## How fast may the substrate run beneath a laminar precursor stream?

**Student:** My surface reacts with every precursor molecule that touches it. Surely the substrate can then run as fast as I like?

**Lecturer:** The molecules must first reach the surface, and they get there by diffusion across a stream that carries them sideways. That sets a speed limit, which we'll build in six problems.

These are the conventions. The reaction zone covers $0<x<L$, with $x$ along the gas flow and $y$ upward from the substrate. The gas enters at $x=0$ with uniform precursor number density $c_0$. The flow is laminar and steady, with wall shear rate $g$. The precursor is dilute, its diffusion coefficient $D$ is constant, and it doesn't react in the gas. The flux $J$ is counted positive towards the substrate.

### Problem 1: From two variables to one

**Lecturer:** The concentration layer is thin enough for the gas speed in it to be $u=gy$. The substrate is slow compared with the gas in that layer, so its motion is dropped from $u$. Diffusion along $x$ is dropped beside diffusion along $y$. The surface is perfectly reactive, so $c=0$ at $y=0$. Reduce the transport equation to an ordinary differential equation.

**Solution.**

**Student:** Convection along $x$ balances diffusion along $y$:
$$g y\,\frac{\partial c}{\partial x}=D\,\frac{\partial^2 c}{\partial y^2},\qquad c(0,y)=c_0,\quad c(x,0)=0,\quad c(x,\infty)=c_0 .$$
But that's a partial differential equation. Why should one variable do?

**Lecturer:** The half-space offers no fixed height with which to compare $y$. Let the layer have thickness $\delta$ at position $x$. Gas at that height needs a time of order $x/(g\delta)$ to get there, and diffusion covers $\delta^2\sim D\,x/(g\delta)$ in that time. So $\delta^3\sim Dx/g$. Define
$$\delta(x)=\left(\frac{9Dx}{g}\right)^{1/3},\qquad \eta=\frac{y}{\delta(x)},\qquad c=c_0 f(\eta).$$

**Student:** The 9 looks pulled out of a hat.

**Lecturer:** It's a choice of scale that makes the solution tidy, and any other factor would cancel from the flux. Differentiate $\delta^3=9Dx/g$ to get $\delta'=3D/(g\delta^2)$. Then
$$\frac{\partial c}{\partial x}=-c_0\,\eta f'\,\frac{\delta'}{\delta},\qquad \frac{\partial^2 c}{\partial y^2}=\frac{c_0 f''}{\delta^2}.$$
With $y=\eta\delta$ the left side becomes $-c_0 g\,\eta^2 f'\delta'=-3Dc_0\eta^2 f'/\delta^2$. The common factor $Dc_0/\delta^2$ drops out:
$$f''+3\eta^2 f'=0,\qquad f(0)=0,\quad f(\infty)=1 .$$

**Student:** And the inlet condition?

**Lecturer:** At fixed $y>0$, letting $x\to0$ sends $\eta\to\infty$. The inlet and the far gas therefore give the same condition, $f(\infty)=1$.

### Problem 2: The local flux

**Lecturer:** Solve for $f$ and find the flux $J(x)$ into the surface.

**Solution.**

**Student:** The equation is first order in $f'$, so $f'=A\,e^{-\eta^3}$. Integrating from the wall gives $f=A\int_0^\eta e^{-s^3}\,ds$, and I need the integral to infinity.

**Lecturer:** Put $t=s^3$:
$$\int_0^\infty e^{-s^3}ds=\frac13\int_0^\infty t^{-2/3}e^{-t}\,dt=\frac13\,\Gamma\!\left(\tfrac13\right)=\Gamma\!\left(\tfrac43\right).$$
Thus $A=1/\Gamma(4/3)$. The slope at the wall is $f'(0)=A$, and
$$J(x)=D\left.\frac{\partial c}{\partial y}\right|_{0}=\frac{Dc_0}{\Gamma(4/3)\,\delta(x)}=\frac{c_0}{\Gamma(4/3)}\left(\frac{D^2g}{9x}\right)^{1/3}.$$
Collecting the pure numbers, $J=k\,c_0(D^2g/x)^{1/3}$ with $k=$ 0.538.

**Student:** At $x=0$ this is infinite. I don't believe in infinite fluxes.

**Lecturer:** The model puts fresh gas of density $c_0$ directly against a wall with $c=0$, so the slope diverges at that edge. What the substrate collects is an integral over $x$, and $x^{-1/3}$ is integrable at zero. The next problem shows that the total is finite.

### Problem 3: The uptake of the whole zone

**Lecturer:** Find the number of molecules taken up per unit time and per unit width across the flow, $A_0=\int_0^L J\,dx$.

**Solution.**

**Student:** I'd take the flux at the exit and multiply by $L$.

**Lecturer:** The flux falls along the zone, so the exit value is the smallest one. Integrate instead, using $\int_0^L x^{-1/3}dx=\tfrac32L^{2/3}$:
$$A_0=\frac{3}{2\cdot 9^{1/3}\,\Gamma(4/3)}\;c_0\,(D^2gL^2)^{1/3}=K\,c_0\,(D^2gL^2)^{1/3},\qquad K=\frac{3^{1/3}}{2\,\Gamma(4/3)} .$$
Numerically $K=$ 0.808. Since $A_0=\tfrac32\,L\,J(L)$, your shortcut would have given two thirds of the uptake.

**Student:** And the infinite edge?

**Lecturer:** The stretch from $0$ to $x$ contributes the fraction $(x/L)^{2/3}$ of the total. That goes to zero with $x$, so no finite amount is collected at the edge itself.

### Problem 4: Can another surface do better?

**Lecturer:** Confirm $A_0$ from the precursor missing in the outgoing gas. Then show that no surface with slower reaction, or with some parts already saturated, takes up more than $A_0$.

**Solution.**

**Student:** For the first part, what the wall gains, the stream must lose. The loss at the exit is
$$\int_0^\infty gy\,[c_0-c(L,y)]\,dy=c_0\,g\,\delta(L)^2\int_0^\infty\eta\,(1-f)\,d\eta .$$

**Lecturer:** Integrate by parts. The boundary terms vanish, because $1-f$ decays faster than any power of $\eta$:
$$\int_0^\infty\eta(1-f)\,d\eta=\frac12\int_0^\infty\eta^2f'\,d\eta=\frac{1}{2\,\Gamma(4/3)}\cdot\frac13=\frac{1}{6\,\Gamma(4/3)} .$$
With $g\,\delta(L)^2=g^{1/3}(9DL)^{2/3}$ and $9^{2/3}/6=3^{1/3}/2$, the loss is $K\,c_0(D^2gL^2)^{1/3}$. It agrees with the integrated wall flux.

**Student:** Now the second part. A slower surface leaves more gas near the wall. Couldn't that richer gas feed a larger flux further downstream?

**Lecturer:** Locally it can. The total is what counts here. Let $c_a$ be the solution for the perfectly reactive wall and $c$ the solution for another surface in the same stream. The difference $w=c-c_a$ obeys the same linear equation. It is zero at the inlet and far above the wall. At the wall it equals the other surface's gas concentration, which can't be negative. The maximum principle for this parabolic equation, in which $x$ plays the part of time, then gives $w\ge0$ everywhere.

**Student:** That compares concentrations. I asked about uptake.

**Lecturer:** Integrate the equation for $w$ over $y$ and over the zone:
$$\int_0^\infty gy\,w(L,y)\,dy=-D\int_0^L\left.\frac{\partial w}{\partial y}\right|_0dx=A_0-A .$$
Here $A$ is the uptake of the other surface. The left side isn't negative, so $A\le A_0$. Extra flux downstream can't make up for what was missed upstream.

### Problem 5: The speed limit

**Lecturer:** The substrate moves at speed $U$. Let $N_s$ be the number of precursor molecules per unit area that the surface consumes between entering the zone and saturation. Once saturated, it consumes none. Find the condition for saturation at the zone exit.

**Solution.**

**Student:** A patch spends the time $L/U$ in the zone. In each interval $dx$ it spends $dx/U$ and collects $J\,dx/U$. Over the zone it collects $A/U$, and this must equal $N_s$.

**Lecturer:** So saturation means $UN_s=A$, and Problem 4 gives $A\le A_0$. Hence
$$\boxed{\,U\le U_{\max}=\frac{K\,c_0\,(D^2gL^2)^{1/3}}{N_s},\qquad K=\frac{3^{1/3}}{2\,\Gamma(4/3)}\,}$$
The condition is necessary for every surface that meets the stated premises.

**Student:** Necessary, fine. Is it enough?

**Lecturer:** For the perfectly reactive surface it is. Let the substrate move with the gas. The surface stays perfectly absorbing until it has collected $N_s$. In our transport equation nothing downstream affects the gas upstream, so $J(x)$ from Problem 2 holds up to the saturation point $x_s$. Setting the uptake up to $x_s$ equal to $UN_s$ gives
$$\left(\frac{x_s}{L}\right)^{2/3}=\frac{U}{U_{\max}},\qquad x_s=L\left(\frac{U}{U_{\max}}\right)^{3/2}.$$
For $U\le U_{\max}$ this point lies within the zone or at its exit.

**Student:** My substrate runs against the gas. There goes your formula.

**Lecturer:** Then the fresh surface enters at $x=L$, and the saturated part lies at the gas inlet. Gas above the saturated part loses nothing and keeps the density $c_0$. The concentration layer starts where the absorbing stretch starts. If that stretch has length $\ell$, its uptake is $Kc_0(D^2g\ell^2)^{1/3}$, and it must again equal $UN_s$. So $\ell=L(U/U_{\max})^{3/2}$, and the limit $\ell=L$ is the same.

### Problem 6: Ozone in O₂

**Lecturer:** Now a model zone with ozone in O₂ and an assumed perfectly reactive surface. The gas is at 450 K and 1 atm, with an ozone mole fraction of 0.02 percent. The zone is 5 mm long, the gap above the substrate is 4 mm high, and the wall shear rate is 12000 s⁻¹. Assume an ozone diffusion coefficient of 0.4 cm²/s and an ozone demand of $N_s=$ 2 × 10¹⁵ cm⁻². Find the speed limit and test the two premises about the layer.

**Solution.**

**Student:** The ideal gas law gives the ozone density from its mole fraction $X$:
$$c_0=\frac{Xp}{k_BT}.$$
That is 3.26 × 10¹⁵ cm⁻³.

**Lecturer:** Next comes the transport group. $(D^2gL^2)^{1/3}$ has the dimension of a diffusion coefficient, and here it is 7.83 cm²/s. Multiplying by $Kc_0$ and dividing by $N_s$ gives
$$U_{\max}=\text{10.3}\ \text{cm/s}.$$
At this speed a patch spends 48.5 ms in the zone. These values belong to the model, since $D$, $N_s$ and the perfect reactivity are assumed.

**Student:** You threw away the substrate's motion in Problem 1. Now you hand me a speed. Is it slow?

**Lecturer:** Compare it with the gas. At the exit the layer scale is $\delta(L)=$ 0.531 mm, and the gas at that height moves at $g\delta(L)=$ 6.38 m/s. The ratio is
$$r=\frac{U_{\max}}{g\,\delta(L)}=\text{0.0162},$$
which is below one fiftieth.

**Student:** At the exit, yes. Near the inlet the layer shrinks to nothing, and there the substrate outruns the gas in it.

**Lecturer:** That happens where $g\delta(x)<U$, which means $x<U^3/(9Dg^2)$. At $U=U_{\max}$ this stretch is the fraction $r^3$ of the zone. By Problem 3, it supplies the fraction $(r^3)^{2/3}=r^2$ of the calculated uptake, here 2.62 × 10⁻⁴.

**Student:** And is the layer thin?

**Lecturer:** Take developed flow between parallel plates, with the substrate's motion again dropped. Then $u=gy(1-y/H)$, where $H$ is the gap height. At height $y$ this departs from $gy$ by the fraction $y/H$. At $y=\delta(L)$ the fraction is 0.133, below one seventh. The linear profile is the leading term in this ratio.

**Student:** Suppose I run at half the limit. Where does the surface saturate?

**Lecturer:** At $x_s=L/2^{3/2}$ for a substrate moving with the gas, which is 1.77 mm from the inlet.

**Student:** I'd rather double the limit. I'll double the gas flow.

**Lecturer:** In a fixed gap with developed laminar flow, $g$ is proportional to the mean gas speed, and $U_{\max}$ grows as $g^{1/3}$. Doubling the flow therefore raises the limit by a factor of 1.26. To double it through the flow you need eight times the gas speed, provided the flow stays laminar. Through the zone length you need a factor $2^{3/2}$, or 2.83. Through the ozone density a factor of 2 is enough, as long as the ozone stays dilute and the substrate stays slow beside the gas in the layer.

The zone length $L$ is varied here to show the speed limit $U_{\max}$ for ozone mole fractions of 0.02 and 0.04 percent, with the wall shear rate fixed at 12000 s⁻¹ and $T$, $p$, $D$ and $N_s$ as in the model zone. The horizontal line marks twice the limit of that zone. The curve for the original ozone fraction reaches it at $L=$ 14.1 mm, the curve for the doubled fraction already at 5 mm.

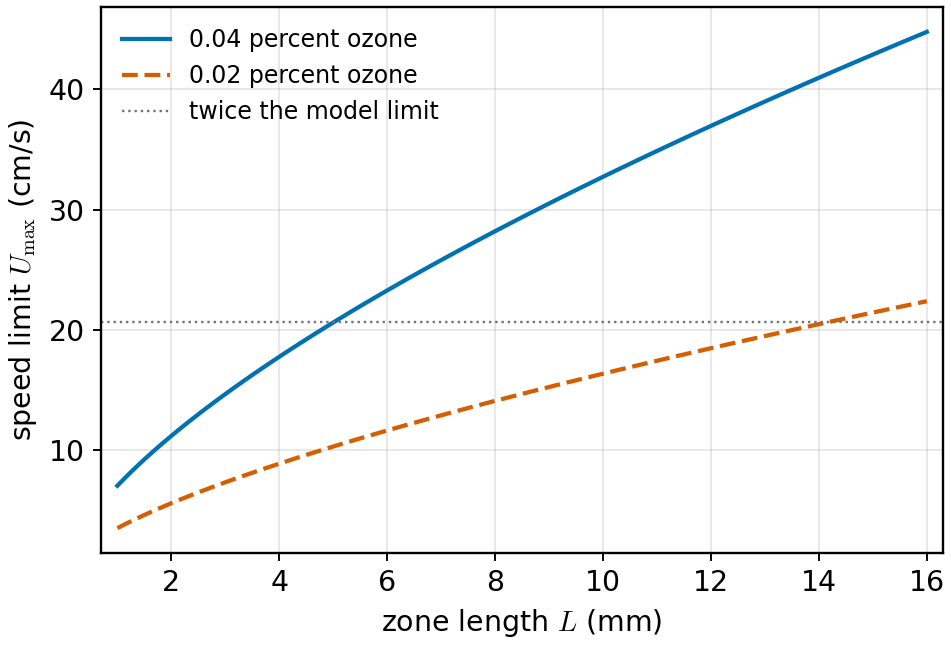

